# Slowing a fast reversible step in kinetic Monte Carlo: a wrong error estimate and its correction

## The model site and the question

Consider a model site on a titania surface during atomic layer deposition: an adsorbed titanium chloride fragment next to a hydroxyl group. In state A, a chlorine ligand points away from the hydroxyl hydrogen. In state B, the ligand has turned toward it, and HCl can be eliminated to leave the product P:

$$\mathrm{A}\;\underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}}\;\mathrm{B}\;\xrightarrow{\;k_2\;}\;\mathrm{P}.$$

The model has three premises.

- Each step is a first-order Markov process with a constant, positive rate. A state with total exit rate $k$ is left after an exponentially distributed wait of mean $1/k$, and each exit is chosen with a probability equal to its rate divided by $k$. Kinetic Monte Carlo (kMC) samples these waits and choices one event at a time.
- The HCl is removed and does not readsorb, so P is never left.
- Sites are independent, and each is in A at time $t=0$ unless another starting state is named.

The rates are assumed parameters, so every numerical result below belongs to the model and is no measured property of titania.

| Step | Symbol | Assumed rate (s⁻¹) |
|---|---|---|
| Ligand turns toward the hydroxyl group | $k_1$ | 1.0 × 10⁶ |
| Ligand turns back | $k_{-1}$ | 1.0 × 10⁹ |
| HCl is eliminated | $k_2$ | 1.0 × 10⁵ |

The return rate $k_{-1}$ is the largest of the three. A visit to B ends in elimination with probability $k_2/(k_{-1}+k_2)$, which is 1.00 × 10⁻⁴, so most kMC events are reorientations. To spend fewer events on them, divide both exchange rates by a factor $\alpha\ge 1$ and leave $k_2$ unchanged. This scaling preserves the fraction of sites that would be in B if the exchange came to equilibrium without elimination,

$$f=\frac{k_1}{k_1+k_{-1}},$$

which is 9.99 × 10⁻⁴ here.

Let $\tau_A(\alpha)$ and $\tau_B(\alpha)$ be the mean times to reach P from A and from B in the scaled model. Define the relative error caused by the scaling as

$$\delta(\alpha)=\frac{\tau_A(\alpha)-\tau_A(1)}{\tau_A(1)}. \tag{1}$$

A positive $\delta$ means that the scaled reaction is too slow. There are two questions. How large is $\delta$ for a trial factor $\alpha$ of 100? What is the largest $\alpha$ that keeps $\delta$ within a tolerance $\varepsilon$ of 1.0 %?

## The wrong attempt: judging by $k_1/k_2$ alone

**This attempt is wrong, and so are both of its answers.** Its results carry the subscript w. It treats $k_1$ as the supply to B and $k_2$ as the drain, and asks how far the supply can be slowed before it holds up the drain.

**Line 1.** A site must first turn from A to B, at the scaled rate $k_1/\alpha$, and then get from B to P:

$$\tau_A(\alpha)=\frac{\alpha}{k_1}+\tau_B(\alpha).$$

**Line 2.** A site in B eliminates HCl at rate $k_2$. Returns to A are taken to cost no time, because the exchange is fast:

$$\tau_{B,\mathrm w}=\frac{1}{k_2}.$$

**Line 3.** The mean reaction time is then

$$\tau_{\mathrm w}(\alpha)=\frac{\alpha}{k_1}+\frac{1}{k_2}.$$

**Line 4.** Substitution in Eq. (1) gives an error, and a largest permitted factor, that contain the rates through $k_1/k_2$ alone:

$$\delta_{\mathrm w}=\frac{\alpha-1}{1+k_1/k_2},\qquad \alpha_{\mathrm w}=1+\varepsilon\left(1+\frac{k_1}{k_2}\right).$$

With $k_1/k_2$ equal to 10, the attempt predicts an unscaled reaction time of 0.0110 ms and an error of 900 % at the trial factor. It limits $\alpha$ to 1.11. Its wrong verdict is that the trial factor must be rejected and the exchange left almost unscaled.

## The symptom

### The predicted reaction is faster than the population of B allows

Let $x_A(t)$ and $x_B(t)$ be the probabilities that a site is in A and in B. Without scaling they obey the master equations

$$\frac{dx_A}{dt}=-k_1x_A+k_{-1}x_B,\qquad \frac{dx_B}{dt}=k_1x_A-(k_{-1}+k_2)\,x_B, \tag{2}$$

with $x_A(0)=1$ and $x_B(0)=0$. The unreacted fraction is $S=x_A+x_B$, and adding the two equations gives $dS/dt=-k_2x_B$.

Since $x_A\le 1-x_B$ and $k_2x_B\ge 0$, the second equation implies

$$\frac{dx_B}{dt}\le (k_1+k_{-1})(f-x_B).$$

The probability $x_B$ starts at zero and therefore cannot rise above $f$. The reacted fraction is bounded by

$$1-S(t)=k_2\int_0^t x_B\,dt'\le k_2ft. \tag{3}$$

By Markov's inequality, a non-negative random time exceeds twice its mean with probability at most 1/2. If line 3 were right, at least half of the sites would have reacted by $t=2\tau_{\mathrm w}(1)$. Equation (3) allows at most 0.220 % by then. The attempt thus contradicts the master equations before any scaling has been applied.

### The reaction time responds too weakly to the scaling

The solutions of Eq. (2) are combinations of exponentials $e^{-\lambda t}$, where $\lambda$ makes the determinant of the linear system vanish:

$$\lambda^2-(k_1+k_{-1}+k_2)\,\lambda+k_1k_2=0. \tag{4}$$

The discriminant equals $(k_1-k_2)^2+k_{-1}^2+2k_{-1}(k_1+k_2)$ and is positive. The sum and product of the roots are positive too, so there are two roots $\lambda_+>\lambda_->0$. The initial conditions $S=1$ and $dS/dt=0$ fix

$$S(t)=\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}. \tag{5}$$

The reaction time has probability density $-dS/dt$, so integration by parts gives its mean as $\int_0^\infty S\,dt$. For the scaled model, replace $k_1$ and $k_{-1}$ in Eq. (4) by $k_1/\alpha$ and $k_{-1}/\alpha$.

Numerical integration of Eq. (5) gives 10.01 ms without scaling and 10.11 ms at the trial factor. These are the values that averages over many kMC trajectories estimate. The change is 0.989 %, where the attempt predicted 900 %.

## The faulty line

**Line 2 is at fault.** Line 1 holds because A has a single exit, and lines 3 and 4 follow correctly from the lines before them.

To see what line 2 leaves out, define the mean total times spent in the two states of the unscaled model, $T_A=\int_0^\infty x_A\,dt$ and $T_B=\int_0^\infty x_B\,dt$. Integrating $dS/dt=-k_2x_B$ from $S=1$ to $S=0$ gives $k_2T_B=1$. Integrating the first of Eqs. (2) gives $-1=-k_1T_A+k_{-1}T_B$. Hence

$$T_B=\frac{1}{k_2},\qquad T_A=\frac{1}{k_1}+\frac{k_{-1}}{k_2}\,\frac{1}{k_1}. \tag{6}$$

The quantity $1/k_2$ is therefore the time spent in B, summed over all visits. Line 2 mistakes it for the time that elapses between the first arrival in B and the elimination.

Between those two moments the site returns to A on average $k_{-1}T_B=k_{-1}/k_2$ times, which is 10000 returns here. Each return costs a mean wait of $1/k_1$. The omitted time is $k_{-1}/(k_1k_2)$, or 10 ms, while the time that line 2 keeps is 0.0100 ms.

The omitted time depends on the exchange rates through their ratio. Making both of them faster at fixed $f$ leaves it unchanged, so the argument that the exchange is fast cannot justify dropping it.

## The mended derivation

### Mean reaction time

Write the scaled exchange rates as $u=k_1/\alpha$ and $v=k_{-1}/\alpha$. A site in B waits for a mean time $1/(v+k_2)$. It then either reacts or, with probability $v/(v+k_2)$, returns to A. By the Markov premise, a site that has returned needs the full mean time $\tau_A$ again. Line 1 and the mended line 2 are

$$\tau_A=\frac1u+\tau_B,\qquad \tau_B=\frac{1}{v+k_2}+\frac{v}{v+k_2}\,\tau_A. \tag{7}$$

Insert the first equation into the second and multiply by $v+k_2$:

$$(v+k_2)\,\tau_B=1+\frac vu+v\,\tau_B.$$

The terms $v\tau_B$ cancel, and $v/u=k_{-1}/k_1$, so

$$\tau_B=\frac{1}{k_2}\left(1+\frac{k_{-1}}{k_1}\right)=\frac{1}{fk_2}. \tag{8}$$

This time does not depend on $\alpha$: the scaling divides the mean number of returns by $\alpha$ and multiplies the wait after each return by $\alpha$. Adding the first wait in A gives

$$\tau_A(\alpha)=\frac{\alpha}{k_1}+\frac{1}{fk_2}=\frac{k_1+k_{-1}+\alpha k_2}{k_1k_2}. \tag{9}$$

At $\alpha=1$ this is $(k_1+k_{-1}+k_2)/(k_1k_2)$, which equals $T_A+T_B$ from Eq. (6). Equation (5) gives the same result, because its integral is $(\lambda_++\lambda_-)/(\lambda_+\lambda_-)$, and the sum and product of the roots can be read from Eq. (4).

### Relative error and largest factor

By Eq. (9), the scaling adds a delay of $(\alpha-1)/k_1$. Dividing this delay by $\tau_A(1)$ gives

$$\boxed{\;\delta(\alpha)=\frac{(\alpha-1)\,k_2}{k_1+k_{-1}+k_2}\;} \tag{10}$$

No term was dropped, so Eq. (10) is exact under the three premises, for any positive rates and any $\alpha\ge1$. The error grows linearly with $\alpha$ and reaches the tolerance at

$$\alpha_{\max}=1+\varepsilon\left(1+\frac{k_1+k_{-1}}{k_2}\right). \tag{11}$$

The ratio that controls the scaling is $(k_1+k_{-1})/k_2$. Its numerator is the relaxation rate of the exchange: with $k_2=0$, Eqs. (2) give $x_B=f\,[1-e^{-(k_1+k_{-1})t}]$. A large return rate therefore makes the exchange relax quickly even when the forward rate is not far above $k_2$.

### Number of events

In the scaled model each visit to B ends in elimination with probability $k_2/(v+k_2)$, independently of earlier visits. The number of visits is geometrically distributed with mean $1+v/k_2$. Each visit takes two events, one to enter B and one to leave it, so the mean number of events per completed reaction is

$$N(\alpha)=2\left(1+\frac{k_{-1}}{\alpha k_2}\right). \tag{12}$$

Combining Eqs. (10) and (12) gives

$$\delta\,(N-2)=2\left(1-\frac1\alpha\right)\frac{k_{-1}}{k_1+k_{-1}+k_2}<2.$$

At $\alpha=\alpha_{\max}$, where $\delta=\varepsilon$, a reaction therefore takes fewer than $2+2/\varepsilon$ events on average, whatever the three rates are.

## The size of the mistake at the titania model site

The wrong attempt has the correct delay, $(\alpha-1)/k_1$, which is 0.0990 ms at the trial factor. It divides that delay by a reaction time of 0.0110 ms instead of 10.0 ms. For any $\alpha>1$, it overstates the relative error by the factor

$$\frac{\delta_{\mathrm w}}{\delta}=\frac{\tau_A(1)}{\tau_{\mathrm w}(1)}=1+\frac{k_{-1}}{k_1+k_2}. \tag{13}$$

This factor tends to 1 as $k_{-1}\to0$, so line 4 is the result for a ligand that never turns back. With the assumed rates, the factor is 910.

| $\alpha$ | Mean time, Eq. (9) (ms) | Correct error, Eq. (10) (%) | Wrong estimate, line 4 (%) | Events, Eq. (12) |
|---|---|---|---|---|
| 1 | 10.01 | 0 | 0 | 20002 |
| 10 | 10.02 | 0.0899 | 81.8 | 2002 |
| 100 | 10.11 | 0.989 | 900 | 202 |
| 1000 | 11.01 | 9.98 | 9080 | 22 |

The trial factor of 100 lengthens the mean reaction time by 0.989 % and so meets the tolerance. Equation (11) permits factors up to 101, where the wrong attempt permitted 1.11.

The tolerance applies to the mean time, and the unreacted fraction after a given exposure follows separately from Eq. (5). After 50 ms, that fraction is 0.678 % without scaling and 0.711 % at the trial factor. The relative rise is 5.0 %, which is larger than the error in the mean time.

Two sites with the same $k_1/k_2$ can need opposite verdicts. Take a second model site with the same $k_1$ and $k_2$ but an assumed return rate of 1.0 × 10⁶ s⁻¹. Equation (10) gives it an error of 471 % at the trial factor, above the tolerance, whereas line 4 assigns the same error to both sites.

The plot below shows the relative error against $\alpha$ on logarithmic axes, from Eq. (10) for each site and from line 4 for both, with $k_1$ and $k_2$ held at their assumed values. At the original site the correct curve lies below the wrong one by the constant factor 910, so it reaches the tolerance at $\alpha_{\max}$ = 101 instead of $\alpha_{\mathrm w}$ = 1.11. At the second site, where the return is slower, the correct curve lies close to the wrong one and reaches the tolerance already at $\alpha$ = 1.21.

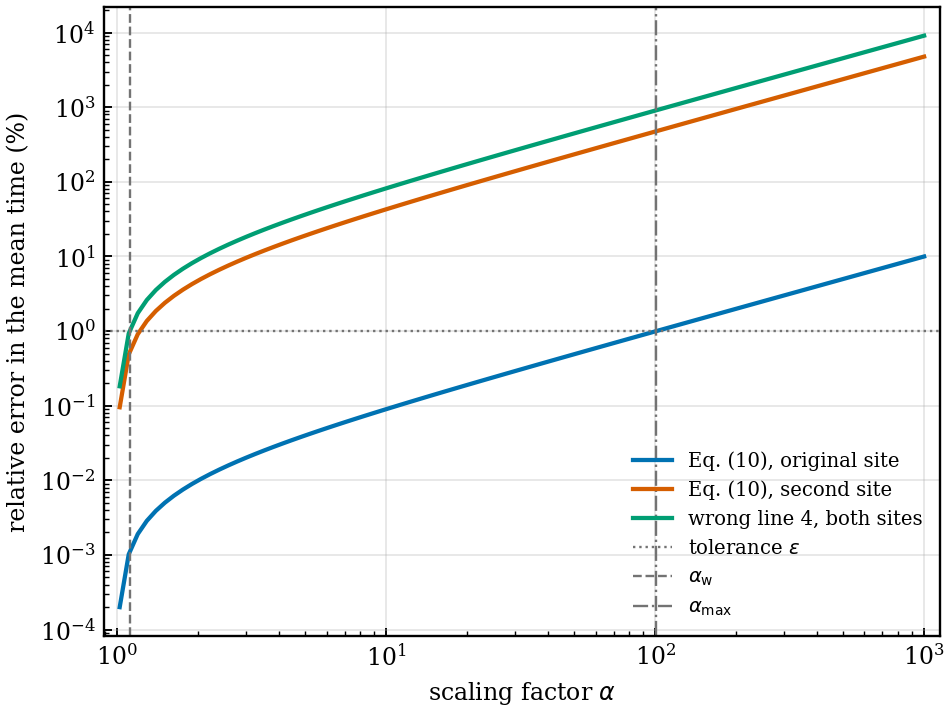

Because the factor in Eq. (13) exceeds 1, the choice $\alpha_{\mathrm w}$ stays within the tolerance on the mean time, and the slip is paid for in events. At the original site, $\alpha_{\mathrm w}$ requires 1.80 × 10⁴ events per eliminated HCl molecule and $\alpha_{\max}$ requires 200. Judging the scaling by $k_1/k_2$ alone thus makes the simulation execute 90.2 times as many events as the tolerance requires.